Student: A symmetry operator (R, t) takes an atom at r to Rr + t, giving the Patterson vector U = (u, v, w) = (R − I)r + t. A rotation or screw axis confines U to a plane, a mirror or glide to a line. I read off the maximum and get coordinates. Where is the assumption?

Lecturer: In reading the maximum. The Patterson function P, the autocorrelation of the electron density, is a sum of one peak per interatomic vector. Equating its maxima with those vectors assumes that the peaks do not overlap, as for point atoms.

Student: But a symmetric peak keeps its centre when it broadens.

Lecturer: On a neighbour's slope its maximum moves. Take a model of trigonal Te, in fractional coordinates with the angle 2π/3 between axes a and b. The screw (x, y, z) → (−y, x − y, z + 1/3) generates a chain from (x, 0, 1/3), with 0 < x < 1/3. Successive atoms give the Harker vectors

(−x, x, 1/3), (−x, −2x, 1/3), (2x, x, 1/3).

The last one's v coordinate is x.

Student: Those point in quite different directions. Why should they overlap?

Lecturer: Add the lattice translation (1, 0, 0) to the first and (1, 1, 0) to the second. The three now form an equilateral triangle centred on (2/3, 1/3, 1/3), with side d = a(1 − 3x).

Give each atom a density proportional to exp(−D²/2σ²), where D is the distance from its centre. Each Patterson peak then has the shape exp(−D²/4σ²). Keep these three peaks. They share one Gaussian factor in w, so their maxima stay in the section w = 1/3.

Student: Then what moves?

Lecturer: The position within it. Follow the triangle's mirror line from its centre, s = 0, to the vertex (2x, x, 1/3), s = 1. The squared distance is d²(1 − s)²/3 to that vertex and d²(1 + s + s²)/3 to each of the others. With λ = d²/4σ²,

P ∝ exp[−λ(1 − s)²/3] + 2 exp[−λ(1 + s + s²)/3].

Setting dP/ds = 0 gives

1 − s = (1 + 2s) exp(−λs).

For large λ, put s = 1 on the right: 1 − s ≈ 3 exp(−λ). You would read the coordinate x′ = 1/3 − s(1/3 − x), so the first correction is

x′ − x ≈ (1 − 3x) exp(−λ).

Student: You set s = 1 inside an exponent containing a large number.

Lecturer: Then expand once more in 1 − s:

1 − s ≈ 3 exp(−λ) [1 + (3λ − 2) exp(−λ)].

The first correction requires (3λ − 2) exp(−λ) ≪ 1.

Student: And for the Te chains?

Lecturer: Assume the model values a = 4.5 Å, c = 6 Å, x = 0.25 and σ = 0.25 Å. Then d = 1.125 Å, λ = 5.06, and the first correction is 0.00158. The next term adds 8.3% to it. Solving the equation for s numerically near s = 1 gives x′ − x = 0.00173.

Compare the numerical shift x′ − x with the first correction, alone and with the next term, as λ varies at fixed x = 0.25. The three curves merge at large λ, where the peaks are narrow, but as the peaks broaden both approximations fall increasingly short. At the model's λ = 5.06, the next term recovers nearly all that the first correction misses.

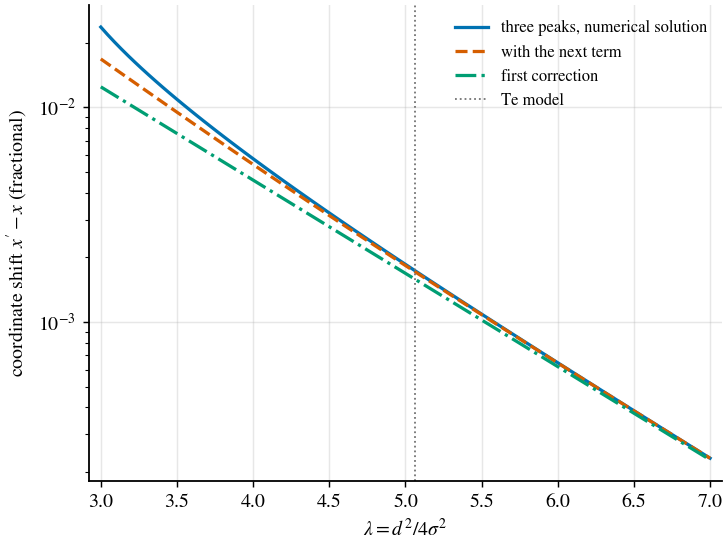

Student: You still discarded every other peak.

Lecturer: Summing all peaks at w = 0, 1/3 and 2/3, with their copies in the eight surrounding cells of the ab plane, gives 0.00173 again. The shift is toward x = 1/3, so the chain appears too wide. Its bond length, √(3a²x² + c²/9), is 2.792 Å in the model, but the maximum gives 2.802 Å, too long by 0.0094 Å.